# Contact-resistance drift from adhesive stress relaxation

## Statement

An adhesive holds two conducting particles together at fixed misfit. The adhesive is a Maxwell element with instantaneous stiffness $K_a$ and relaxation time $\tau$. The contact has the constant incremental stiffness $K_b$, taken at the initial force $F_0$. The clamping force then decays as

$$F(t)=F_0\,e^{-t/\theta},\qquad \theta=\tau\,(1+\kappa),\qquad \kappa=\frac{K_a}{K_b}.$$

If the contact spot follows the Hertz relation between force and radius, its constriction resistance grows as

$$\frac{R(t)}{R_0}=\exp\!\left[\frac{t}{3\tau(1+K_a/K_b)}\right].$$

If the Hertz spot itself supplies the compliance $1/K_b$, the stiffness falls as the force falls. The exponential then gives the initial rate of drift, and the resistance ratio $q=R/R_0$ obeys

$$\ln q+\kappa\,(q-1)=\frac{t}{3\tau}.$$

For $t>0$ this $q$ lies below the exponential. Both statements are proved below.

## Conventions and common premises

- $F>0$ is the compressive force on the contact. It equals the tension in the adhesive, because no external load acts and inertia is left out.
- $u_a$ is the extension of the adhesive and $u_b$ is the approach of the two particles, both measured from the unstressed state.
- The misfit $\Delta$ is the length by which the unstressed adhesive is shorter than the unstressed path through the contact. Closing the joint requires $u_a+u_b=\Delta$. From $t=0$ on, $\Delta$ and the temperature are constant.
- The linearised contact obeys $F=F_0+K_b\,(u_b-u_{b0})$, where $u_{b0}$ is the approach at $t=0$. Hence $\dot F=K_b\dot u_b$.
- The particles are two equal spheres of radius $b$ and of the same material. The contact radius $a$ is small against $b$, so each sphere is treated as a half-space in the elastic and electrical problems.
- The contact is elastic, without adhesion forces between the metal faces. It carries no surface film, and conduction is ohmic with constant resistivity $\rho$. The adhesive is an insulator.

## First derivation: rate equation and explicit contact fields

**Force.** In a Maxwell element a spring $K_a$ and a dashpot of viscosity coefficient $K_a\tau$ carry the same force, and their extensions add:

$$\dot u_a=\frac{\dot F}{K_a}+\frac{F}{K_a\tau}.$$

The contact gives $\dot u_b=\dot F/K_b$. Fixed misfit requires $\dot u_a+\dot u_b=0$, so

$$\dot F\left(\frac1{K_a}+\frac1{K_b}\right)+\frac{F}{K_a\tau}=0.$$

Multiplication by $K_a$ gives $(1+\kappa)\dot F=-F/\tau$. With $F(0)=F_0$ the solution is $F=F_0e^{-t/\theta}$ and $\theta=\tau(1+\kappa)$.

The energy balance confirms the factor. The dashpot dissipates the power $F^2/(K_a\tau)$, and over all times

$$\int_0^\infty\frac{F^2}{K_a\tau}\,dt=\frac{F_0^2\,\theta}{2K_a\tau}=\frac{F_0^2}{2}\left(\frac1{K_a}+\frac1{K_b}\right).$$

The right-hand side is the energy that the two linear springs release as the force falls from $F_0$ to zero.

**Contact radius.** Take isotropic particles with Young's modulus $E$ and Poisson ratio $\nu$, and define $E^*$ by $1/E^*=2(1-\nu^2)/E$. A normal point force $P$ produces the combined surface displacement $P/(\pi E^*s)$ of the two half-spaces at distance $s$. Try the pressure

$$p(r)=p_0\sqrt{1-r^2/a^2},\qquad r\le a.$$

To find the displacement at radius $r$, integrate along all chords through that point. On a chord at angle $\varphi$ to the radius, the pressure is $(p_0/a)\sqrt{A^2-z^2}$. Here $z$ is measured from the midpoint of the chord, and $A^2=a^2-r^2\sin^2\varphi$. One chord contributes $\int_{-A}^{A}\sqrt{A^2-z^2}\,dz=\pi A^2/2$, and the angles from $0$ to $\pi$ cover the disc once. The displacement is therefore

$$w(r)=\frac{p_0}{\pi E^*a}\int_0^\pi\frac{\pi}{2}\left(a^2-r^2\sin^2\varphi\right)d\varphi=\frac{\pi p_0}{4E^*a}\,(2a^2-r^2).$$

Two spheres of radius $b$ have the undeformed gap $r^2/b$ near the axis. Contact requires $w(r)=u_b-r^2/b$. Comparison of the coefficients gives

$$p_0=\frac{4E^*a}{\pi b},\qquad u_b=\frac{2a^2}{b}.$$

The force is the integral of the pressure:

$$F=\int_0^a p\,2\pi r\,dr=\frac{2\pi a^2p_0}{3}=\frac{8E^*a^3}{3b}.$$

Thus $a=(3Fb/8E^*)^{1/3}$.

**Constriction resistance.** By symmetry between the two particles, the contact disc is an equipotential. Let the total current be $I$ and try the current density $j(r)=I/(2\pi a\sqrt{a^2-r^2})$, whose integral over the disc is $I$. A surface source of current $i$ on an otherwise insulated half-space gives the potential $\rho i/(2\pi s)$. On each chord

$$\int_{-A}^{A}\frac{dz}{\sqrt{A^2-z^2}}=\pi,$$

which is independent of $r$ and $\varphi$. The disc potential relative to a distant point is therefore

$$\frac{\rho}{2\pi}\,\frac{I}{2\pi a}\,\pi\cdot\pi=\frac{\rho I}{4a}.$$

It is uniform, as required. The two half-spaces are in series, so $R=\rho/(2a)$.

**Result.** Since $a\propto F^{1/3}$ and $R\propto 1/a$,

$$\frac{R}{R_0}=\left(\frac{F_0}{F}\right)^{1/3}=e^{t/(3\theta)}.$$

## Second derivation: superposition and similarity

**Force.** This route describes the adhesive by its response to a held extension. A force $F_0$ present at $t=0$ decays as $F_0e^{-t/\tau}$ if the extension is then held. A further small extension $du_a$ at time $t'$ adds the force $K_ae^{-(t-t')/\tau}du_a$. Linear superposition gives

$$F(t)=F_0e^{-t/\tau}+K_a\int_0^te^{-(t-t')/\tau}\,\dot u_a(t')\,dt'.$$

The extension is not held, because the contact recoils as it unloads. Fixed misfit gives $\dot u_a=-\dot u_b=-\dot F/K_b$, which is positive while $F$ falls. The recoil stretches the adhesive again. Insertion yields an integral equation for the force alone:

$$F(t)=F_0e^{-t/\tau}-\kappa\int_0^te^{-(t-t')/\tau}\,\dot F(t')\,dt'.$$

Let $\hat F(p)=\int_0^\infty e^{-pt}F(t)\,dt$. The transform of $\dot F$ is $p\hat F-F_0$, and the integral is a convolution. Hence

$$\hat F=\frac{F_0-\kappa\,(p\hat F-F_0)}{p+1/\tau}.$$

Collecting the terms in $\hat F$ gives

$$\hat F\left[(1+\kappa)p+\frac1\tau\right]=(1+\kappa)F_0,\qquad \hat F=\frac{F_0}{p+1/[\tau(1+\kappa)]}.$$

This is the transform of $F_0e^{-t/\theta}$ with $\theta=\tau(1+\kappa)$. A continuous function is determined by its Laplace transform, so this is the force.

**Contact radius.** The exponent one third follows without the pressure distribution. Let $\mathbf u_1(\mathbf x)$ be the elastic displacement field for a contact of radius $a_1$, approach $u_{b1}$ and force $F_1$. For any $\lambda>0$ define

$$\mathbf u_2(\mathbf x)=\lambda^2\,\mathbf u_1(\mathbf x/\lambda).$$

Its strains and stresses are $\lambda$ times those of the first field at the corresponding point, so equilibrium still holds. The contact radius is $\lambda a_1$. Inside the contact, the condition of the first problem becomes

$$\lambda^2\left[u_{b1}-\frac{(r/\lambda)^2}{b}\right]=\lambda^2u_{b1}-\frac{r^2}{b}.$$

This is the contact condition for the same spheres with approach $\lambda^2u_{b1}$. Outside the contact, the gap is multiplied by the positive factor $\lambda^2$ and stays open. The new field therefore solves the same contact problem at another load. Stress scales as $\lambda$ and area as $\lambda^2$, so the force is $\lambda^3F_1$. Hence $F\propto a^3$.

**Resistance.** Let $\phi_1(\mathbf x)$ be the electrical potential for the first contact. Then $\phi_2(\mathbf x)=\phi_1(\mathbf x/\lambda)$ satisfies Laplace's equation and the insulation condition for the second. The voltage between the distant ends is unchanged. The current density is divided by $\lambda$ and the area is multiplied by $\lambda^2$, so the current is multiplied by $\lambda$. The resistance is divided by $\lambda$, which means $R\propto1/a$.

**Result.** When the force changes from $F_0$ to $F$, the scale factor is $\lambda=(F/F_0)^{1/3}=e^{-t/(3\theta)}$. Therefore

$$\frac{R}{R_0}=\frac1\lambda=\exp\!\left[\frac{t}{3\tau(1+\kappa)}\right].$$

## What each route assumes

Both routes use the common premises: fixed misfit, equal forces in adhesive and contact, constant $K_b$, elastic half-spaces, a quadratic gap, and ohmic conduction through a clean spot.

| Step | First derivation | Second derivation |
|---|---|---|
| Adhesive | Spring and dashpot in series, with a rate law | Exponential relaxation at held extension, with linear superposition |
| Force equation | First-order differential equation and its initial value | Integral equation and uniqueness of the Laplace transform |
| Elastic contact | Isotropic material and an explicit pressure | Linear elasticity without an intrinsic length |
| Electrical contact | Equipotential disc and an explicit current density | Scaling of Laplace's equation |
| Output | $F(t)$, $a(F)$ and $R=\rho/(2a)$ with coefficients | $F(t)$ and the ratio $R/R_0$ |

The first route also yields the contact stiffness, which the next section needs.

## When the Hertz spot supplies the compliance

From $F=8E^*a^3/(3b)$ and $u_b=2a^2/b$, the incremental stiffness is

$$\frac{dF}{du_b}=\frac{8E^*a^2/b}{4a/b}=2E^*a.$$

It is proportional to $a$, so it equals $K_b/q$, with $K_b$ its initial value and $q=R/R_0=a_0/a$. The rate equation becomes

$$\frac{\dot F}{F}\,(1+\kappa q)=-\frac1\tau.$$

Since $F=F_0q^{-3}$, one has $\dot F/F=-3\dot q/q$, and

$$\frac{\dot q}{q}=\frac{1}{3\tau(1+\kappa q)}.$$

Integration from $q=1$ gives $\ln q+\kappa(q-1)=t/(3\tau)$. With the Lambert function $W$, defined by $We^W=y$ for $W(y)$, the explicit form is

$$q(t)=\frac{1}{\kappa}\,W\!\left(\kappa\,e^{\kappa+t/(3\tau)}\right).$$

At $t=0$ the logarithmic rate is $1/[3\tau(1+\kappa)]$, equal to that of the exponential. For $q>1$ it is smaller, so the exponential is an upper bound on the drift.

Put $x=t/(3\tau)$. Expansion to second order gives

$$q=1+\frac{x}{1+\kappa}+\frac{x^2}{2(1+\kappa)^3}+\dots$$

The exponential has $x^2/[2(1+\kappa)^2]$ as its last term. It exceeds $q$ by $\kappa x^2/[2(1+\kappa)^3]$ to this order. Relative to the drift $d=x/(1+\kappa)$, the excess is $\kappa d/[2(1+\kappa)]$. The linearised law therefore describes a Hertz spot to first order in the drift.

## Silver particles in a silicone-epoxy

The model joint has silver spheres of assumed radius 50 µm and an assumed initial force of 2 × 10⁻⁵ N per contact. The silicone-epoxy is represented by an assumed stiffness $K_a$ of 10000 N/m and an assumed relaxation time of 10⁶ s.

The room-temperature elastic constants of silver listed by D. N. Blaschke are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa. The particles are taken as isotropic polycrystals with bulk modulus $B=(C_{11}+2C_{12})/3$. Their shear modulus $G$ is the mean of the Voigt and Reuss values:

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

For equal isotropic particles

$$E^*=\frac{E}{2(1-\nu^2)}=\frac{2G(3B+G)}{3B+4G}.$$

This gives $E^*$ = 46.9 GPa, an initial contact radius of 200 nm and a contact stiffness $K_b=2E^*a_0$ of 1.88 × 10⁴ N/m. The stiffness ratio is $\kappa$ = 0.533, and the force time constant is $\theta$ = 1.53 × 10⁶ s.

| Time (s) | $F/F_0$, constant $K_b$ | $R/R_0$, constant $K_b$ | $R/R_0$, Hertz stiffness |
|---|---|---|---|
| 10⁵ | 0.9369 | 1.0220 | 1.0219 |
| 10⁶ | 0.5208 | 1.2429 | 1.2328 |
| 3 × 10⁶ | 0.1413 | 1.9200 | 1.7870 |

For a permitted resistance ratio $q_m$, the two laws give the times

$$t_{\rm lin}=3\tau(1+\kappa)\ln q_m,\qquad t_{\rm Hertz}=3\tau\left[\ln q_m+\kappa(q_m-1)\right].$$

With $q_m$ = 1.2, these are 8.39 × 10⁵ s and 8.67 × 10⁵ s. The second is longer because $q_m-1>\ln q_m$ for $q_m>1$.

The two resistance curves start with the same slope and then separate, with the one for constant $K_b$ rising above the one for the Hertz stiffness. They show $R/R_0$ against time for the model joint, with $\kappa$ = 0.533 and $\tau$ = 10⁶ s held fixed.

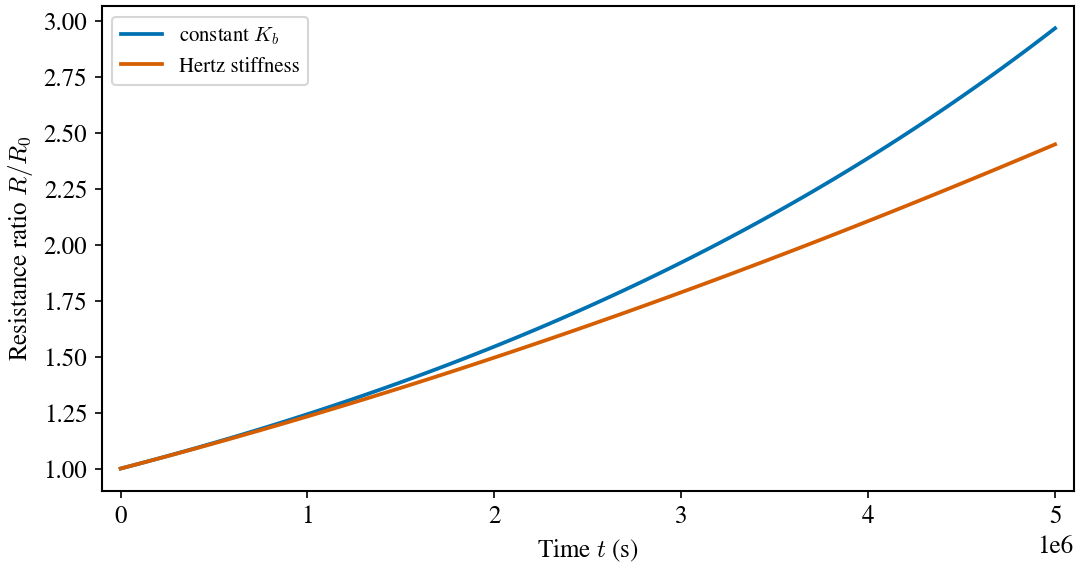

The initial slope also yields the adhesive relaxation time. If $S=d\ln R/dt$ at $t=0$, then

$$\tau=\frac{1}{3S(1+\kappa)}.$$

Leaving out the factor $1+\kappa$ would assign to the adhesive the relaxation time $\theta$ of the whole joint.